\section*{The law and its premises}

\textbf{Student.} A reverse bias widens a depletion layer by an amount that depends on both dopings. How can the phase shift be written without either of them?

\textbf{Lecturer.} By expressing it through the charge removed. Take a waveguide of length $L$, uniform along $z$, with a lateral junction at $x=0$. The p side is $x<0$ and the more heavily doped n side is $x>0$. The reverse bias $V$ is the potential of the n contact relative to the p contact, $e>0$ is the elementary charge, and a prime marks a quantity per unit length. Changes in the electron and hole densities change the index by
\begin{equation}
\Delta n=-A_e\,\Delta N_e-A_h\,\Delta N_h ,
\label{eq:index}
\end{equation}
where $A_e$ and $A_h$ are positive constants with the dimension of volume. The index is real, and the bias acts on it through the carriers alone.

The light is a scalar field with time factor $\exp(-i\omega t)$, vacuum wavelength $\lambda$ and $k=2\pi/\lambda$. It obeys $(\nabla^2+k^2n^2)E=0$. At the starting bias $V_0$ the index is $n(x,y)$ and the guided mode is $\psi(x,y)\exp(i\beta z)$, with $\beta=kn_{\mathrm{eff}}$, real $\psi$, and
\begin{equation}
(\nabla_t^2+k^2n^2)\psi=\beta^2\psi ,\qquad \int\psi^2\,dx\,dy=1 .
\label{eq:mode}
\end{equation}
Here $\nabla_t^2$ is the transverse Laplacian. Define the modal weight per unit area,
\begin{equation}
w(x,y)=\frac{n\,\psi^2}{n_{\mathrm{eff}}} ,
\label{eq:weight}
\end{equation}
and suppose that it has one value $u$ wherever the carrier densities change.

\textbf{Student.} Which charge do you mean? Electrons and holes have opposite signs.

\textbf{Lecturer.} $Q'$ is the magnitude of the electron charge removed per unit length as the bias rises from $V_0$. We shall prove that the hole charge removed is equally large. The capacitance per length is $C'=dQ'/dV$. Let $V_\pi$ be the rise in bias that adds a phase $\pi$ in this one waveguide, and let
\begin{equation}
C'_{\mathrm{avg}}=\frac{1}{V_\pi}\int_{V_0}^{V_0+V_\pi}C'(V)\,dV .
\label{eq:cavg}
\end{equation}
The claims are
\begin{equation}
\Delta n_{\mathrm{eff}}=\frac{u(A_e+A_h)Q'}{e}
\label{eq:law}
\end{equation}
and
\begin{equation}
V_\pi L=\frac{\lambda e}{2u(A_e+A_h)C'_{\mathrm{avg}}} .
\label{eq:vpil}
\end{equation}

\section*{First route: eigenvalue shift and Poisson's equation}

\textbf{Lecturer.} At the new bias the index is $n_1=n+\Delta n$, and the mode $\psi_1$ obeys the wave equation in \eqref{eq:mode} with $n_1$ and $\beta_1$. Multiply that equation by $\psi$, multiply the old one by $\psi_1$, subtract and integrate over the cross-section. The Laplacian terms cancel by Green's identity, because both modes decay at infinity. What remains is
\begin{equation}
(\beta_1^2-\beta^2)\int\psi\psi_1\,dx\,dy=k^2\int(n_1^2-n^2)\,\psi\psi_1\,dx\,dy .
\end{equation}

\textbf{Student.} That contains the unknown $\psi_1$. You cannot claim that the mode keeps its shape.

\textbf{Lecturer.} I need not. For an isolated, nondegenerate mode, $\psi_1-\psi$ is of first order in $\Delta n$. Each side already has a first-order factor, so the change of shape enters at second order. To first order, put $\psi_1=\psi$, $n_1^2-n^2=2n\,\Delta n$ and $\beta_1^2-\beta^2=2k^2n_{\mathrm{eff}}\,\Delta n_{\mathrm{eff}}$. Then
\begin{equation}
\Delta n_{\mathrm{eff}}=\int w\,\Delta n\,dx\,dy .
\label{eq:overlap}
\end{equation}

To find $\Delta n$, take an abrupt junction of height $H$ and permittivity $\varepsilon$, with fully ionised acceptor and donor densities $N_A$ and $N_D>N_A$, and with the static field along $x$. In the depletion approximation the region $-x_p<x<x_n$ is empty of carriers and the rest is neutral. The charge density is $-eN_A$ on the p side of this region and $eN_D$ on its n side. The field vanishes at both edges, so Gauss's law gives
\begin{equation}
eHN_Ax_p=eHN_Dx_n\equiv q' .
\label{eq:neutral}
\end{equation}
The magnitude of the field is a triangle of height $q'/(\varepsilon H)$ and base $x_p+x_n=q'/(eHN_r)$, where $N_r=N_AN_D/(N_A+N_D)$. Its area is the potential drop $\Phi=V_{\mathrm{bi}}+V$, with $V_{\mathrm{bi}}$ the built-in voltage. Hence $\Phi=q'^2/(2e\varepsilon H^2N_r)$, or
\begin{equation}
q'=K\sqrt{\Phi},\qquad K=H\sqrt{2e\varepsilon N_r},\qquad C'=\frac{K}{2\sqrt{\Phi}} .
\label{eq:junction}
\end{equation}

\textbf{Student.} By \eqref{eq:neutral} the p edge moves $N_D/N_A$ times as far as the n edge. Shouldn't the holes gain that factor in the phase?

\textbf{Lecturer.} Their strip is wider by that factor, but the density removed from it is lower by the same factor. A strip of width $\Delta x_p$ has $\Delta n=A_hN_A$, and a strip of width $\Delta x_n$ has $\Delta n=A_eN_D$. With $w=u$ on both, \eqref{eq:overlap} becomes
\begin{equation}
\Delta n_{\mathrm{eff}}=uH\,(A_hN_A\,\Delta x_p+A_eN_D\,\Delta x_n) .
\label{eq:strips}
\end{equation}
Equation \eqref{eq:neutral} gives $HN_A\Delta x_p=HN_D\Delta x_n=Q'/e$, and \eqref{eq:law} follows. The holes supply the fraction $A_h/(A_e+A_h)$ of the shift, whatever the doping ratio.

The added phase is $kL\,\Delta n_{\mathrm{eff}}$. It equals $\pi$ when $\Delta n_{\mathrm{eff}}=\lambda/(2L)$, that is, when $Q'$ reaches
\begin{equation}
Q'_\pi=\frac{\lambda e}{2u(A_e+A_h)L} .
\label{eq:qpi}
\end{equation}
By \eqref{eq:cavg}, $Q'_\pi=C'_{\mathrm{avg}}V_\pi$, which gives \eqref{eq:vpil}.

\textbf{Student.} But $C'_{\mathrm{avg}}$ depends on $V_\pi$. You have the unknown on both sides.

\textbf{Lecturer.} The equation is implicit, and for this junction we can solve it. With $\Phi_0=V_{\mathrm{bi}}+V_0$, equation \eqref{eq:junction} gives $\sqrt{\Phi_0+V_\pi}=\sqrt{\Phi_0}+Q'_\pi/K$. Squaring this, and doing the integral in \eqref{eq:cavg}, we obtain
\begin{equation}
V_\pi=\frac{Q'_\pi}{C'(V_0)}+\left(\frac{Q'_\pi}{K}\right)^2,\qquad
C'_{\mathrm{avg}}=\frac{K}{\sqrt{\Phi_0}+\sqrt{\Phi_0+V_\pi}} .
\label{eq:solved}
\end{equation}
Since $Q'_\pi\propto1/L$, the product $V_\pi L$ is a constant plus a term proportional to $1/L$. It must be stated together with a length and a starting bias.

\textbf{Student.} How much does the length matter in a definite case?

\textbf{Lecturer.} Take a model semiconductor guide with the assumed parameters $N_A=5 \times 10^{17}\,\mathrm{cm^{-3}}$, $N_D=2 \times 10^{18}\,\mathrm{cm^{-3}}$, $H=220\,\mathrm{nm}$, $\varepsilon=12\,\varepsilon_0$, $V_{\mathrm{bi}}=1\,\mathrm{V}$, $A_e=10^{-21}\,\mathrm{cm^3}$, $A_h=3 \times 10^{-21}\,\mathrm{cm^3}$ and $u=10\,\mu\mathrm{m}^{-2}$. Operate it at $\lambda=1550\,\mathrm{nm}$ and $V_0=1\,\mathrm{V}$, with $L=4\,\mathrm{mm}$.

This model needs $Q'_\pi=0.776\,\mathrm{pC/mm}$. Equation \eqref{eq:solved} gives $V_\pi=3.62\,\mathrm{V}$ and $C'_{\mathrm{avg}}=0.215\,\mathrm{pF/mm}$, so $V_\pi L=1.45\,\mathrm{V\,cm}$. Over the swing $x_p$ grows from $65.1$ to $109\,\mathrm{nm}$, and $x_n$ from $16.3$ to $27.3\,\mathrm{nm}$. Doubling the length lowers the product to $1.26\,\mathrm{V\,cm}$, because the smaller swing has a larger mean capacitance.

Equation \eqref{eq:solved} splits $V_\pi L$ into a constant and a term proportional to $1/L$, and the plot shows their sum against length for three starting biases, with the other parameters of our model unchanged. For $V_0=1\,\mathrm{V}$ the product falls, as the guide lengthens, toward the constant $Q'_\pi L/C'(V_0)=1.08\,\mathrm{V\,cm}$. A higher starting bias lowers $C'(V_0)$ and so raises the curve by the same amount at every length.

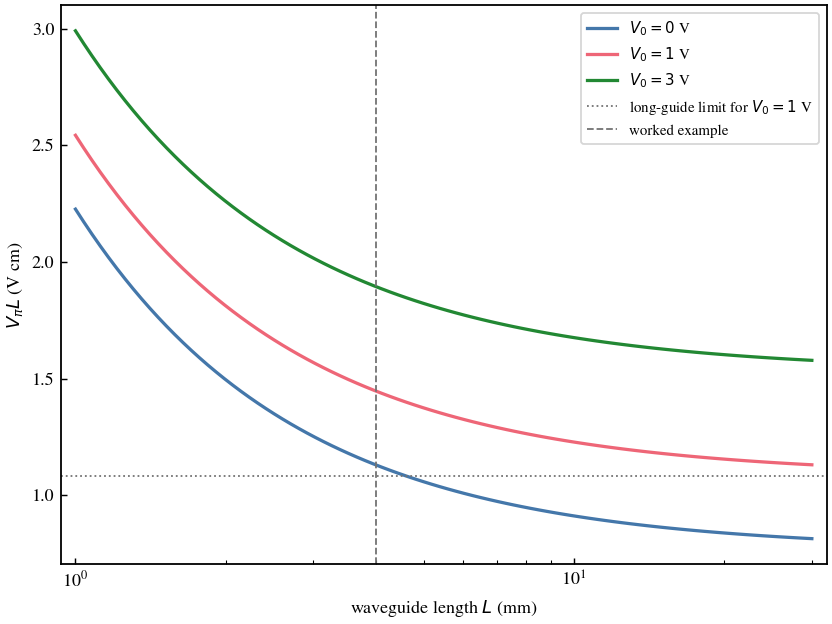

\section*{Second route: forward scattering and carrier counting}

\textbf{Student.} You used sharp depletion edges, so the cancellation of the dopings could be an accident of that picture. Can you do without the edges, and without the perturbed mode?

\textbf{Lecturer.} Yes. Keep the original guide and treat the missing carriers as scatterers. To first order in the change of $n^2$, the wave equation reads
\begin{equation}
(\nabla^2+k^2n^2)E=-2k^2n\,\Delta n\,E .
\end{equation}
Let $a(z)=\int\psi E\,dx\,dy$ be the amplitude in the original mode. Multiply by $\psi$, integrate over the cross-section, move $\nabla_t^2$ onto $\psi$ and use \eqref{eq:mode}:
\begin{equation}
\frac{d^2a}{dz^2}+\beta^2a=-2k^2\int n\,\Delta n\,\psi E\,dx\,dy .
\label{eq:driven}
\end{equation}
Let $M'_e$ and $M'_h$ be the numbers of electrons and holes removed per unit length, distributed in any way over the region where $w=u$. By \eqref{eq:index}, the integral of $\Delta n$ over the cross-section is $A_eM'_e+A_hM'_h$.

Consider a thin slice of thickness $s$ at $z_j$, lit by the wave $a_j\psi\exp(i\beta z)$. In the first Born approximation this incident wave replaces $E$ on the right of \eqref{eq:driven}. Since $k^2n\psi^2=k\beta u$ where the carriers are removed, the slice is the source
\begin{equation}
-2\beta\kappa s\,a_j\exp(i\beta z_j)\,\delta(z-z_j),\qquad
\kappa=ku\,(A_eM'_e+A_hM'_h) .
\label{eq:kappa}
\end{equation}
The outgoing solution for a unit source $\delta(z)$ is $\exp(i\beta|z|)/(2i\beta)$: it solves the homogeneous equation on either side, and its slope jumps by one at the origin. The slice therefore radiates
\begin{equation}
a_{\mathrm{sc}}(z)=i\kappa s\,a_j\exp(i\beta z_j)\exp(i\beta|z-z_j|) .
\label{eq:scattered}
\end{equation}
For $z>z_j$ this adds to the incident wave and multiplies it by $1+i\kappa s$.

\textbf{Student.} That factor has a modulus above one. And how can a first-order approximation deliver a phase as large as $\pi$?

\textbf{Lecturer.} We apply it to one slice at a time, and light each slice with the forward guided wave leaving the previous one. For $m$ slices, $s=L/m$. The product has modulus $(1+\kappa^2L^2/m^2)^{m/2}$, which tends to one, and phase $m\arctan(\kappa L/m)$, which tends to $\kappa L$:
\begin{equation}
\lim_{m\to\infty}\left(1+\frac{i\kappa L}{m}\right)^m=\exp(i\kappa L) .
\end{equation}
The guide thus adds the phase $\kappa L$, and $\Delta n_{\mathrm{eff}}=\kappa/k$.

\textbf{Student.} Equation \eqref{eq:scattered} also has a backward wave, which you dropped.

\textbf{Lecturer.} The backward waves reach the entrance with phases $2\beta z_j$. To first order in $\kappa$ their sum, relative to the incident amplitude, has the modulus
\begin{equation}
\left|\,i\kappa\int_0^L\exp(2i\beta z)\,dz\right|=\frac{\kappa}{\beta}\,|\sin\beta L|\le\frac{\Delta n_{\mathrm{eff}}}{n_{\mathrm{eff}}} .
\end{equation}
This bound is independent of $L$, whereas the forward phase grows in proportion to $L$.

\textbf{Student.} You still need $M'_e=M'_h$, and you have given up the depletion edges that proved it.

\textbf{Lecturer.} Count at the contacts instead. A conduction current $I'$ per unit length enters the n contact, and the same current leaves the p contact. Suppose that electrons carry it at the n contact, that holes carry it at the p contact, and that no carriers cross any other boundary. Current entering the n contact then extracts electrons, and current leaving the p contact extracts holes. Inside, the charges on dopants and traps stay fixed, so carriers appear and vanish in pairs, at a net generation rate $G'$ per unit length. The two continuity equations, integrated over the cross-section, are
\begin{equation}
\frac{dM'_e}{dt}=\frac{I'}{e}-G',\qquad \frac{dM'_h}{dt}=\frac{I'}{e}-G' .
\end{equation}
Both counts start from zero, so
\begin{equation}
eM'_e=eM'_h=\int(I'-eG')\,dt=Q' .
\end{equation}
Thus $Q'$ is the charge delivered at the terminals, less the part due to generation. Insert this in \eqref{eq:kappa}: $\kappa=ku(A_e+A_h)Q'/e$, which is \eqref{eq:law}.

For a quasistatic ramp the stored charge is a function of the present bias, so $I'-eG'=C'(V)\,dV/dt$. The time integral over the swing is then $C'_{\mathrm{avg}}V_\pi$, and the condition $\kappa L=\pi$ reads
\begin{equation}
\frac{2\pi}{\lambda}\,u(A_e+A_h)\,\frac{C'_{\mathrm{avg}}V_\pi L}{e}=\pi .
\end{equation}
This is \eqref{eq:vpil} again.

\textbf{Student.} So each removed pair contributes the same phase, wherever it was along the guide?

\textbf{Lecturer.} Yes, the phase $ku(A_e+A_h)$. In our model that is $1.62 \times 10^{-7}\,\mathrm{rad}$, so a shift of $\pi$ takes $1.94 \times 10^{7}$ pairs, or $3.10\,\mathrm{pC}$. By \eqref{eq:solved}, the voltage needed to move this charge depends on the length, the dopings and the starting bias.

\section*{What each route assumes}

\textbf{Student.} Two routes agree. Which premises has that agreement left untested?

\textbf{Lecturer.} The shared ones: a scalar field, a real index, a guide uniform along $z$, the linear law \eqref{eq:index}, first order in $\Delta n$ for the phase per length, fixed dopant and trap charges, a stored charge set by the present bias, and the uniform weight $u$.

Beyond these, the first route assumes an isolated, nondegenerate mode and an abrupt, fully ionised junction in the depletion approximation, with a one-dimensional field. In return it supplies $C'(V)$ and the explicit voltage \eqref{eq:solved}.

The second route assumes that the forward guided wave is what lights each slice, so that reflected light and light scattered into other modes are not fed back. It also assumes two terminals with equal currents and one carrier type at each contact. It uses no doping profile, so \eqref{eq:law} and \eqref{eq:vpil} hold for a graded junction that meets these premises. It leaves $C'(V)$ to be supplied separately.

\textbf{Student.} Then I challenge the uniform weight. With heavier n doping, the hole strip lies farther from the junction than the electron strip.

\textbf{Lecturer.} Let $u_h$ and $u_e$ be the means of $w$ over those two strips. Equation \eqref{eq:overlap} then replaces \eqref{eq:law} by
\begin{equation}
\Delta n_{\mathrm{eff}}=\frac{(u_eA_e+u_hA_h)\,Q'}{e} .
\end{equation}
For example, take $w=u\exp(-x^2/\ell^2)$ over the junction height, with an assumed $\ell=200\,\mathrm{nm}$. Its mean between the distances $x_1$ and $x_2$ from the junction is
\begin{equation}
\bar w=u\,\frac{\sqrt{\pi}\,\ell}{2(x_2-x_1)}\left[\mathrm{erf}\left(\frac{x_2}{\ell}\right)-\mathrm{erf}\left(\frac{x_1}{\ell}\right)\right] .
\end{equation}
The edge positions of our model give $u_e=0.988\,u$ and the smaller $u_h=0.825\,u$, so the same swing yields the phase $0.866\,\pi$. With a nonuniform weight, the doping ratio thus enters the phase per charge through the positions of the strips. With a uniform weight, the dopings enter $V_\pi L$ through $C'_{\mathrm{avg}}$ alone.